\section*{Critical coupling and fall to the centre in the Klein--Gordon Coulomb problem}

\subsection*{Premises and conventions}

A spinless particle of mass $m>0$ and charge $-e$ moves in the field of a fixed centre of charge $Ze>0$. Units with $\hbar=c=1$ are used, so that $1/m$ is the reduced Compton wavelength. The coupling is $g=Z\alpha$, where $\alpha$ is the fine-structure constant. The results rest on four premises.

\begin{enumerate}
\item[P1.] The field is a prescribed electrostatic one, minimally coupled, with potential energy $V(r)$. A stationary state $\psi(\mathbf r)e^{-iEt}$, whose energy $E$ includes the rest energy, obeys the one-particle Klein--Gordon equation
\begin{equation}
\nabla^2\psi+\left[(E-V)^2-m^2\right]\psi=0 .
\label{kg}
\end{equation}
\item[P2.] The central charge is spread uniformly over a spherical shell of radius $a$, the cutoff radius, with $2ma<g$:
\begin{equation}
V(r)=-\frac{g}{a}\quad(r<a),\qquad V(r)=-\frac{g}{r}\quad(r\ge a).
\label{pot}
\end{equation}
\item[P3.] A bound state has a real energy in the gap $-m<E<m$. Its wave function is regular at the origin, is continuous together with its gradient, and decays at infinity.
\item[P4.] The point charge is the limit $a\to0$. Its admissible solutions are the limits, at fixed $E$ and up to normalisation, of the solutions that are regular at the origin, provided these limits exist.
\end{enumerate}

We write $\psi=R(r)Y_{lm_l}(\theta,\varphi)$ and define
\begin{equation}
\nu=l+\tfrac12,\qquad \kappa=\sqrt{m^2-E^2},\qquad \lambda=\frac{gE}{\kappa}.
\label{defs}
\end{equation}
It follows that
\begin{equation}
E=\frac{m\lambda}{\sqrt{\lambda^2+g^2}},\qquad
\kappa=\frac{mg}{\sqrt{\lambda^2+g^2}},\qquad
\frac{d\lambda}{dE}=\frac{gm^2}{\kappa^3}>0 ,
\label{lam}
\end{equation}
so $\lambda$ rises from $-\infty$ to $+\infty$ as $E$ crosses the gap. The symbol $\arg\Gamma(z)$ means $\operatorname{Im}\ln\Gamma(z)$, on the branch that is real for $z>0$ and continuous in the upper half-plane; it is not reduced modulo $2\pi$. The Bessel function of the first kind is $J_\nu$.

\subsection*{Statement}

\textbf{(A) Critical coupling.} The partial wave $l$ has the critical coupling $Z\alpha=l+\tfrac12$. Below it, the solutions in the potential $-g/r$ behave near the origin as
\begin{equation}
R\propto r^{-1/2\pm\mu},\qquad \mu=\sqrt{\left(l+\tfrac12\right)^2-g^2}.
\label{expo}
\end{equation}
For $g\le\nu$ the point limit exists, selects the power $r^{-1/2+\mu}$, and has the levels
\begin{equation}
E=\frac{mN}{\sqrt{N^2+g^2}},\qquad N=n_r+\tfrac12+\mu,\qquad n_r=0,1,2,\dots
\label{levels}
\end{equation}

\textbf{(B) End of the ground level.} For $g\le\tfrac12$ the ground level of the point charge is
\begin{equation}
E_{\rm g}=m\sqrt{\tfrac12+\sqrt{\tfrac14-g^2}} .
\label{ground}
\end{equation}
It ends at $g=\tfrac12$ with $E_{\rm g}=m/\sqrt2$ and $dE_{\rm g}/dg\to-\infty$.

\textbf{(C) Fall to the centre.} For $g>\nu$ every real solution in the potential $-g/r$ behaves near the origin as
\begin{equation}
R\propto r^{-1/2}\sin\left[\eta\ln(mr)+\delta\right],\qquad
\eta=\sqrt{g^2-\left(l+\tfrac12\right)^2},
\label{osc}
\end{equation}
with a constant phase $\delta$. Its nodes accumulate at $r=0$, and the point limit does not exist. This behaviour is called fall to the centre.

\textbf{(D) Spectrum with a cutoff.} For $g>\nu$ and $ma\ll1$ the levels obey, up to a term of order $ma$,
\begin{equation}
\Theta(E)+\eta\ln(ma)=\beta-n\pi ,
\label{quant}
\end{equation}
where $n$ is an integer and
\begin{equation}
\Theta(E)=\eta\ln\frac{2\kappa}{m}+\arg\Gamma\left(\tfrac12-\lambda+i\eta\right)-\arg\Gamma(1+2i\eta),
\label{Theta}
\end{equation}
\begin{equation}
\tan\beta=\frac{\eta J_\nu(g)}{gJ_\nu'(g)},\qquad 0\le\beta<\pi .
\label{beta}
\end{equation}
The radius thus enters through $\eta\ln(ma)$. For each $n$, Eq.~\eqref{quant} has one root $E_n(a)$ in the gap if $a>a_n$ and none otherwise, where
\begin{equation}
ma_n=\frac{1}{2g}\exp\frac{\beta+\arg\Gamma(1+2i\eta)-n\pi}{\eta}.
\label{an}
\end{equation}
The root falls monotonically as $a$ decreases and tends to $-m$ as $a\to a_n$. The set of roots is periodic in $\ln a$:
\begin{equation}
E_{n+1}\left(ae^{-\pi/\eta}\right)=E_n(a).
\label{period}
\end{equation}

\subsection*{Proof}

\subsubsection*{1. The radial equation}

The angular part of the Laplacian acting on $Y_{lm_l}$ gives $-l(l+1)/r^2$, so Eq.~\eqref{kg} becomes
\begin{equation}
R''+\frac2rR'+\left[(E-V)^2-m^2-\frac{l(l+1)}{r^2}\right]R=0 .
\end{equation}
Put $R=r^{-1/2}w$. Then $R''+2R'/r=r^{-1/2}\left[w''+w'/r-w/(4r^2)\right]$. Using $l(l+1)+\tfrac14=\nu^2$ and multiplying by $r^{5/2}$, we obtain
\begin{equation}
\left(r\frac{d}{dr}\right)^2w=\left\{\nu^2-r^2\left[(E-V)^2-m^2\right]\right\}w .
\label{weq}
\end{equation}
In the Coulomb region $r^2(E-V)^2=E^2r^2+2gEr+g^2$, and therefore
\begin{equation}
\left(r\frac{d}{dr}\right)^2w=\left(\nu^2-g^2-2gEr+\kappa^2r^2\right)w .
\label{ext}
\end{equation}
The square of the potential has supplied the term $-g^2$, which has the same power of $r$ as the centrifugal term $\nu^2$ and the opposite sign. The other two terms vanish as $r\to0$. Since $r\,d/dr$ is the derivative with respect to $\ln r$, the sign of $\nu^2-g^2$ decides whether $w$ is exponential or oscillatory in $\ln r$ near the origin.

\subsubsection*{2. Coulomb solutions near the origin}

The origin is a regular singular point of Eq.~\eqref{ext}. Insert the Frobenius series
\begin{equation}
w_\sigma=(mr)^\sigma\sum_{k=0}^\infty c_kr^k,\qquad c_0=1,\quad c_{-1}=0 .
\end{equation}
The operator $r\,d/dr$ multiplies the $k$th term by $k+\sigma$. Comparison of the lowest power, and then of the higher ones, gives
\begin{equation}
\sigma^2=\nu^2-g^2,\qquad k(k+2\sigma)c_k=-2gEc_{k-1}+\kappa^2c_{k-2}\quad(k\ge1).
\label{rec}
\end{equation}
Thus $\sigma=\pm\mu$ for $g<\nu$, which proves Eq.~\eqref{expo}. The two exponents merge at $g=\nu$ and become $\sigma=\pm i\eta$ for $g>\nu$.

For $\sigma=\mu\ge0$ and for $\sigma=\pm i\eta$ we have $|k+2\sigma|\ge k$. Throughout the gap $|E|<m$ and $\kappa\le m$, so the numbers $d_k=|c_k|/m^k$ satisfy $k^2d_k\le2gd_{k-1}+d_{k-2}$. The series therefore has a convergent majorant that is independent of $E$, and
\begin{equation}
w_\sigma=(mr)^\sigma\left[1+O(mr)\right],\qquad
rw_\sigma'=(mr)^\sigma\left[\sigma+O(mr)\right]
\label{small}
\end{equation}
uniformly in the gap.

For $g\le\nu$ write $w_+=w_\mu$. By the Frobenius theorem there is a second solution $w_-$, which may contain a multiple of $w_+\ln(mr)$ when $2\mu$ is an integer. Its leading term is $(mr)^{-\mu}$ for $\mu>0$ and $\ln(mr)$ for $\mu=0$.

\subsubsection*{3. The interior and the matching condition}

For $r<a$ the potential is constant, and Eq.~\eqref{weq} is Bessel's equation of order $\nu$ in the variable $Kr$, with
\begin{equation}
Ka=\sqrt{(g+Ea)^2-m^2a^2}=g+O(ma).
\label{Ka}
\end{equation}
The inequality in P2 gives $E+g/a>m$, so $K$ is real. The solution regular at the origin is $w=J_\nu(Kr)$, for which $R\propto r^l$. By P3, $w$ and $w'$ are continuous at the shell. The exterior solution must therefore satisfy
\begin{equation}
J_\nu(Ka)\,aw'(a)=Ka\,J_\nu'(Ka)\,w(a).
\label{match}
\end{equation}
If $J_\nu(g)\ne0$, Eq.~\eqref{Ka} shows that for $a\to0$ this condition becomes independent of the energy:
\begin{equation}
\frac{aw'(a)}{w(a)}\to s=\frac{gJ_\nu'(g)}{J_\nu(g)} .
\label{s}
\end{equation}
For $l=0$ we have $J_{1/2}(z)\propto z^{-1/2}\sin z$, and so $s=g\cot g-\tfrac12$.

\subsubsection*{4. The point limit for $g\le\nu$}

We first show that $s>0$ in this range. Bessel's equation can be written as $z(zJ_\nu')'=(\nu^2-z^2)J_\nu$. For small $z>0$, $J_\nu$ is a positive multiple of $z^\nu$ to leading order, so $J_\nu$ and $zJ_\nu'$ are both positive. As long as $J_\nu>0$ and $z<\nu$, the equation makes $zJ_\nu'$ increase, and then $J_\nu$ increases as well. Both are therefore positive for $0<z\le\nu$, and $s>0$.

Write the exterior solution as $w=Aw_++Bw_-$. For $\mu>0$ the leading terms inserted in Eq.~\eqref{s} give
\begin{equation}
\mu\,\frac{A(ma)^\mu-B(ma)^{-\mu}}{A(ma)^\mu+B(ma)^{-\mu}}\to s ,
\end{equation}
and solving for the ratio of the coefficients,
\begin{equation}
\frac BA=(ma)^{2\mu}\left[\frac{\mu-s}{\mu+s}+o(1)\right].
\label{ratio}
\end{equation}
The denominator $\mu+s$ is positive, so $B/A\to0$. For $\mu=0$ the condition is $B/[A+B\ln(ma)]\to s$, which gives to leading order
\begin{equation}
\frac BA\simeq\frac{s}{1-s\ln(ma)}\to0 .
\end{equation}
In both cases the limit required by P4 exists and is $w_+$.

\subsubsection*{5. The levels for $g\le\nu$}

With $x=2\kappa r$, the bracket in Eq.~\eqref{ext} is $\sigma^2-\lambda x+x^2/4$. Substitute $w=x^\sigma e^{-x/2}f(x)$. The operator $x\,d/dx$ then acts on $f$ as $x\,d/dx+\sigma-x/2$. Applying it twice, cancelling the terms $\sigma^2+x^2/4$ and dividing by $x$ leaves Kummer's equation
\begin{equation}
xf''+(q-x)f'-pf=0,\qquad p=\tfrac12+\sigma-\lambda,\quad q=1+2\sigma .
\label{kummer}
\end{equation}
Its power-series solution with $f(0)=1$ is the confluent hypergeometric function $M(p,q,x)$. Hence $w_+\propto x^\mu e^{-x/2}M(p,q,x)$ with $\sigma=\mu$.

Unless $p$ is zero or a negative integer, $M$ grows as $e^xx^{p-q}\,\Gamma(q)/\Gamma(p)$ for $x\to+\infty$, and $w_+$ diverges. If $p=-n_r$ with $n_r=0,1,2,\dots$, then $M$ is a polynomial and $w_+$ decays. The bound states are therefore given by $\lambda=n_r+\tfrac12+\mu=N$. Inserting this in Eq.~\eqref{lam} gives Eq.~\eqref{levels} and completes the proof of (A).

\subsubsection*{6. The end of the levels}

Since $dN/dg=d\mu/dg=-g/\mu$, differentiation of Eq.~\eqref{levels} gives
\begin{equation}
\frac{dE}{dg}=m\,\frac{g^2\,dN/dg-Ng}{(N^2+g^2)^{3/2}}
=-\frac{mg\,(N+g^2/\mu)}{(N^2+g^2)^{3/2}} .
\label{slope}
\end{equation}
As $g\to\nu$ from below, $\mu\to0$ and $N\to n_r+\tfrac12$. Each level of the partial wave tends to a finite energy, while its slope tends to $-\infty$.

The energy increases with $N$, so for $g\le\tfrac12$ the ground level has $n_r=l=0$. For it $g^2=\tfrac14-\mu^2$ and $N=\tfrac12+\mu$, whence
\begin{equation}
N^2+g^2=\left(\tfrac12+\mu\right)^2+\tfrac14-\mu^2=\tfrac12+\mu=N .
\end{equation}
Equation~\eqref{levels} reduces to $E_{\rm g}=m\sqrt N$, which is Eq.~\eqref{ground}. Because $\mu^2=(\tfrac12-g)(\tfrac12+g)$, the expansion at the end point is
\begin{equation}
E_{\rm g}=\frac{m}{\sqrt2}\left[1+\sqrt{\tfrac12-g}+O\left(\tfrac12-g\right)\right].
\end{equation}
The level ends in a square-root branch point at $m/\sqrt2$, inside the gap. This proves (B).

\subsubsection*{7. Loss of the point limit for $g>\nu$}

The solutions $w_{i\eta}$ and $w_{-i\eta}$ are independent and are complex conjugates of each other, by Eq.~\eqref{rec}. Every nonzero real solution of Eq.~\eqref{ext} therefore has the form
\begin{equation}
w=A\operatorname{Im}\left[e^{i\delta}w_{i\eta}\right],
\label{phase}
\end{equation}
with real $A$ and a phase $\delta$ that is defined modulo $\pi$. Two such solutions are proportional if and only if their phases agree modulo $\pi$. From Eq.~\eqref{small},
\begin{equation}
\begin{aligned}
w&=A\left\{\sin\left[\eta\ln(mr)+\delta\right]+O(mr)\right\},\\
rw'&=A\left\{\eta\cos\left[\eta\ln(mr)+\delta\right]+O(mr)\right\}.
\end{aligned}
\label{sincos}
\end{equation}
This is Eq.~\eqref{osc}. There are infinitely many nodes, and the ratio of each node radius to the next larger one tends to $e^{-\pi/\eta}$ as $r\to0$.

Normalisability does not select a phase. The conserved Klein--Gordon norm of a stationary state is proportional to $\int(E-V)|\psi|^2d^3r$, which in the potential $-g/r$ equals $\int(Er+g)\,w^2\,dr$. Since $w$ is bounded near the origin, this integral converges there for every $\delta$. A solution that decays at infinity thus has a finite norm at every energy in the gap.

The cutoff does select a phase. By Eq.~\eqref{sincos}, the vector $(\eta w,\,rw')$ at $r=a$ is parallel to $(\sin\phi,\cos\phi)$ with $\phi=\eta\ln(ma)+\delta$, up to terms of order $ma$. By Eqs.~\eqref{Ka} and \eqref{match} it is also parallel to $\left(\eta J_\nu(g),\,gJ_\nu'(g)\right)$, to the same order. This last vector is not zero, because a nontrivial solution of Bessel's equation cannot vanish together with its derivative at a positive argument. Its direction defines the angle $\beta$ of Eq.~\eqref{beta}. Hence $\phi=\beta+O(ma)$ modulo $\pi$, and the solution regular at the origin has
\begin{equation}
\delta=\beta-\eta\ln(ma)+O(ma)\pmod\pi .
\label{delta}
\end{equation}
For $a\le r\ll1/m$ it is $w\propto\sin\left[\eta\ln(r/a)+\beta\right]$ to leading order. As $a\to0$, the phase $\delta$ runs through all values modulo $\pi$ again and again, and one more node appears near the centre each time $\ln a$ drops by $\pi/\eta$. The limit required by P4 does not exist. This proves (C).

\subsubsection*{8. The decaying solution and the quantisation condition}

Take $\sigma=i\eta$ in Eq.~\eqref{kummer}. The solution that gives a decaying $w$ is Tricomi's function $U(p,q,x)$, which behaves as $x^{-p}$ for $x\to+\infty$. For non-integer $q$ it obeys the connection formula
\begin{equation}
\begin{aligned}
U(p,q,x)={}&\frac{\Gamma(1-q)}{\Gamma(p-q+1)}M(p,q,x)\\
&+\frac{\Gamma(q-1)}{\Gamma(p)}x^{1-q}M(p-q+1,2-q,x).
\end{aligned}
\end{equation}
Here $q=1+2i\eta$, while $p-q+1=\tfrac12-\lambda-i\eta$ and $2-q$ are the complex conjugates of $p$ and $q$. After multiplication by $x^{i\eta}e^{-x/2}$, the two terms are therefore conjugates of each other. With $\Gamma(-2i\eta)=i\,\Gamma(1-2i\eta)/(2\eta)$, their sum is
\begin{equation}
w_{\rm d}=-\frac1\eta\operatorname{Im}\left[C\,x^{i\eta}e^{-x/2}M(p,q,x)\right],\qquad
C=\frac{\Gamma(1-2i\eta)}{\Gamma\left(\tfrac12-\lambda-i\eta\right)} .
\label{wd}
\end{equation}
The constant $C$ is finite and nonzero, since $\Gamma$ has neither zeros nor poles off the real axis. Complex conjugation reverses the argument of $\Gamma$, so
\begin{equation}
\arg C=\arg\Gamma\left(\tfrac12-\lambda+i\eta\right)-\arg\Gamma(1+2i\eta).
\end{equation}
Comparison of the leading powers shows that $x^{i\eta}e^{-x/2}M(p,q,x)=(2\kappa/m)^{i\eta}w_{i\eta}$. Thus $w_{\rm d}$ has the form \eqref{phase} with the phase $\eta\ln(2\kappa/m)+\arg C$, which is the function $\Theta(E)$ of Eq.~\eqref{Theta}.

A bound state is both regular at the origin and decaying. Its energy is a root of Eq.~\eqref{match} with $w=w_{\rm d}$; we call this the full matching condition. Equivalently, $\Theta(E)$ must agree modulo $\pi$ with the phase \eqref{delta}. Dropping the term $O(ma)$, which is uniform in the gap by step 2, gives Eq.~\eqref{quant}.

\subsubsection*{9. The phase $\Theta$ decreases monotonically}

The partial-fraction series of the digamma function $\Gamma'/\Gamma$ gives
\begin{equation}
\operatorname{Im}\frac{\Gamma'}{\Gamma}\left(\tfrac12-\lambda+i\eta\right)=\eta S,\qquad
S=\sum_{k=0}^\infty\frac{1}{\left(k+\tfrac12-\lambda\right)^2+\eta^2} .
\label{S}
\end{equation}
By Eq.~\eqref{lam}, $d\ln\kappa/d\lambda=-\lambda/(\lambda^2+g^2)$. Therefore
\begin{equation}
\frac{d\Theta}{d\lambda}=-\eta D,\qquad D=S+\frac{\lambda}{\lambda^2+g^2} .
\label{D}
\end{equation}
For $\lambda\ge0$ it is evident that $D>0$. For $\lambda<0$ introduce $h(t)=t/(t^2+\eta^2+\tfrac14)$. Bringing the two fractions to a common denominator gives, for real $y$,
\begin{equation}
h\left(y-\tfrac12\right)-h\left(y+\tfrac12\right)
=\frac{y^2-\eta^2-\tfrac12}{(y^2+\eta^2)^2+\eta^2+\tfrac14}
<\frac{1}{y^2+\eta^2} .
\end{equation}
The inequality holds because the numerator is less than $y^2+\eta^2$ and the denominator is greater than $(y^2+\eta^2)^2$. Set $y=k+\tfrac12-\lambda$ and sum over $k$. The left side telescopes to $h(-\lambda)$, since $h$ vanishes at infinity, and the right side sums to $S$. With $g^2=\eta^2+\nu^2\ge\eta^2+\tfrac14$ we find
\begin{equation}
S>\frac{|\lambda|}{\lambda^2+\eta^2+\tfrac14}\ge\frac{|\lambda|}{\lambda^2+g^2} .
\end{equation}
So $D>0$ for negative $\lambda$ too, and $\Theta$ decreases strictly across the whole gap.

At the upper edge, $E\to m$, the term $\eta\ln(2\kappa/m)$ tends to $-\infty$, and $\arg\Gamma(\tfrac12-\lambda+i\eta)$ decreases with $\lambda$ by Eq.~\eqref{S}. Hence $\Theta\to-\infty$. At the lower edge $\lambda\to-\infty$, and Stirling's formula gives $\arg\Gamma(\tfrac12-\lambda+i\eta)=\eta\ln|\lambda|+o(1)$. Since $\kappa|\lambda|=g|E|\to gm$, the two logarithms combine into a finite limit,
\begin{equation}
\Theta(-m)=\eta\ln(2g)-\arg\Gamma(1+2i\eta).
\label{edge}
\end{equation}

\subsubsection*{10. Motion of the levels with the cutoff}

By step 9, $\Theta$ takes each value below $\Theta(-m)$ once in the gap and takes no other value. Equation~\eqref{quant} therefore has a root for a given $n$ if and only if
\begin{equation}
\beta-n\pi-\eta\ln(ma)<\Theta(-m),
\end{equation}
and this root is unique. With Eq.~\eqref{edge}, the inequality is $a>a_n$, where $a_n$ is given by Eq.~\eqref{an}. As $a\to a_n$ the two sides become equal, so $E_n\to-m$. At fixed $a$ the roots increase with $n$ and accumulate at $E=m$.

Differentiating Eq.~\eqref{quant} at fixed $n$, and using Eqs.~\eqref{lam} and \eqref{D}, gives
\begin{equation}
\frac{dE_n}{d\ln a}=-\frac{\eta}{d\Theta/dE}=\frac{\kappa^3}{gm^2D}>0 .
\label{flow}
\end{equation}
Each level thus falls as the charge contracts. Finally, replacing $a$ by $ae^{-\pi/\eta}$ lowers the left side of Eq.~\eqref{quant} by $\pi$, and replacing $n$ by $n+1$ lowers the right side by the same amount. This is Eq.~\eqref{period}. In each such period one level leaves the gap at $-m$, and each remaining level takes the place of the one below it. This proves (D).

\subsection*{Numerical illustration: the nuclear charge of thulium}

Take $Z=69$, the nuclear charge of thulium. The particle is a model spinless particle whose mass, in units of the electron mass $m_e$, has the assumed value $m/m_e=1$, so that $mc^2=511.0$~keV. The shell has the assumed radius $a_*=7$~fm. The energies below belong to this model.

The coupling is $g=0.50352$, whereas $Z=68$ gives $0.49622$. Thulium thus has the smallest integer charge with $g>\tfrac12$. Since $g<\tfrac32$, the waves with $l\ge1$ are subcritical. For $l=0$, Eqs.~\eqref{osc}, \eqref{s} and \eqref{beta} give
\begin{equation}
\eta=0.05941,\qquad s=0.4140,\qquad \beta=\arctan(\eta/s)=0.1425,
\end{equation}
and $\arg\Gamma(1+2i\eta)=-0.06792$, with angles in radians.

The reduced Compton wavelength is $386.2$~fm. Hence $ma_*=0.01813$, which satisfies P2, and $\eta\ln(ma_*)=-0.2383$. Equation~\eqref{an} gives $a_1<a_*<a_0$, so the lowest root has $n=1$. It solves $\Theta(E_1)=-2.7608$, with the result
\begin{equation}
E_1=0.7955\,m ,
\end{equation}
a binding energy $m-E_1$ of $104.5$~keV. The full matching condition, which keeps the terms of order $ma_*$, gives $0.7957\,m$, a difference of $0.09$~keV. With this cutoff the level lies above the end point $m/\sqrt2=0.7071\,m$ of the point-charge level, although $g>\tfrac12$. By Eq.~\eqref{flow} it moves at the rate $dE_1/d\ln a=6.10$~keV.

The period in $\ln a$ is $\pi/\eta=52.88$, or $22.96$ decades. The table lists the roots $n=1$ and $n=2$ of Eq.~\eqref{quant} as the model radius is reduced through one period.

\begin{center}
\begin{tabular}{ccc}
\hline
$\log_{10}(a_*/a)$ & $E_1/m$ & $E_2/m$\\
\hline
$0$ & $0.7955$ & $0.9572$\\
$5$ & $0.7294$ & $0.9503$\\
$10$ & $0.6994$ & $0.9476$\\
$15$ & $0.6572$ & $0.9440$\\
$20$ & $0.1081$ & $0.9153$\\
$22.96$ & none & $0.7955$\\
\hline
\end{tabular}
\end{center}

The level $n=1$ reaches $-m$ at $\log_{10}(a_*/a_1)=20.68$ and is absent from the last row. In that row the level $n=2$ has the energy that the level $n=1$ had at $a_*$, as Eq.~\eqref{period} requires.

The cutoff radius $a$ decreases in the figure from $a_*$ almost to $a_1$, and the curves are the roots $E_1$ and $E_2$ of Eq.~\eqref{quant} for $l=0$ at fixed $Z=69$. The level $E_1$ stays near the end point $m/\sqrt2$ of the point-charge level over most of these 20.68 decades and crosses the greater part of the gap only in the last two. Over the same range $E_2$ falls only slightly and remains near the upper edge.

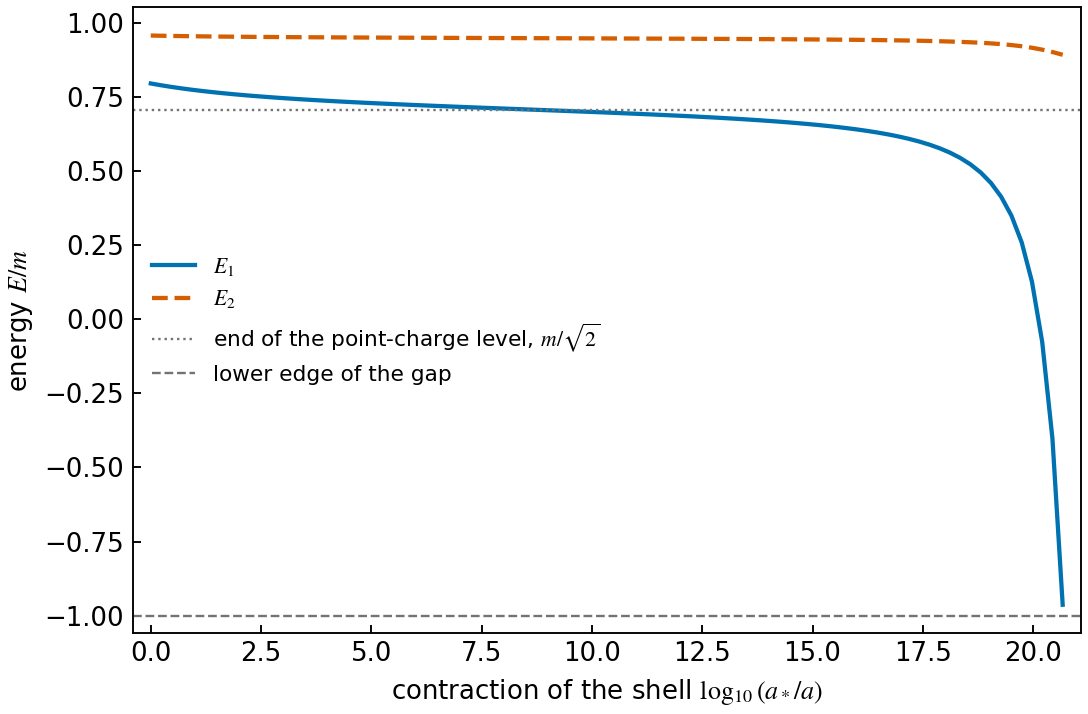

